# The cap and the other line

Three levels, *r*, *s* and *t*, with an ideal rf pulse driving only *r*–*s*; relaxation is left out. I ran full turns at different resonance offsets and kept two records: the path of the *r*–*s* Bloch vector, starting from *r*, and the phase of the *r*–*t* coherence compared with an equal delay without rf.

The Bloch vector comes home every time. The *r*–*t* phase doesn't, and its shift seems to know how large the loop was.

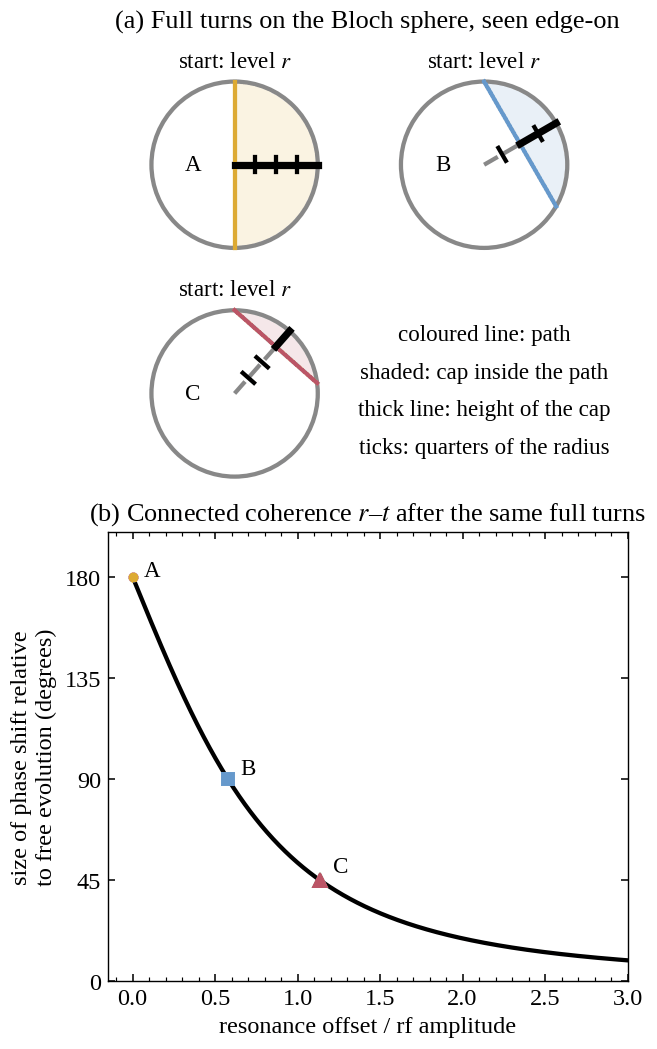

Count the quarter-radii covered by the thick line in A, B and C, then read the markers with the same letters in (b). Every quarter is worth the same phase.

## Why height?

On a unit sphere, a cap of height $h$ has area $2\pi h$. A's cap is a hemisphere: area $2\pi$, phase $\pi$. So the guess is

$$|\phi| = \tfrac12\,(\text{cap area}) = \pi h .$$

That is the geometric phase of a spin 1/2. But a state also collects phase from its mean energy. Where did that go?

Into the reference. In state *r* the transverse rf term averages to zero, so the mean energy is that of the offset alone, and it stays constant during the pulse. The delay without rf collects exactly this phase, and comparing with it leaves only the area. Level *t* sits out the pulse and makes the remainder visible. If the rf also shifted *r* and *s* equally against *t*, the delay would lack that shift, and the match would fail with the loop unchanged.

## A cap I haven't drawn

Take offset/rf = 2. The rotation axis has vertical component $2/\sqrt5 = 0.894$, so

$$h = 1-0.894 = 0.106,\qquad |\phi| = 180^\circ\times0.106 \approx 19^\circ .$$

The curve at 2.0 should therefore pass a little below the midpoint between the two lowest labelled phases. It does. I can get the phase on one line from the area swept on another.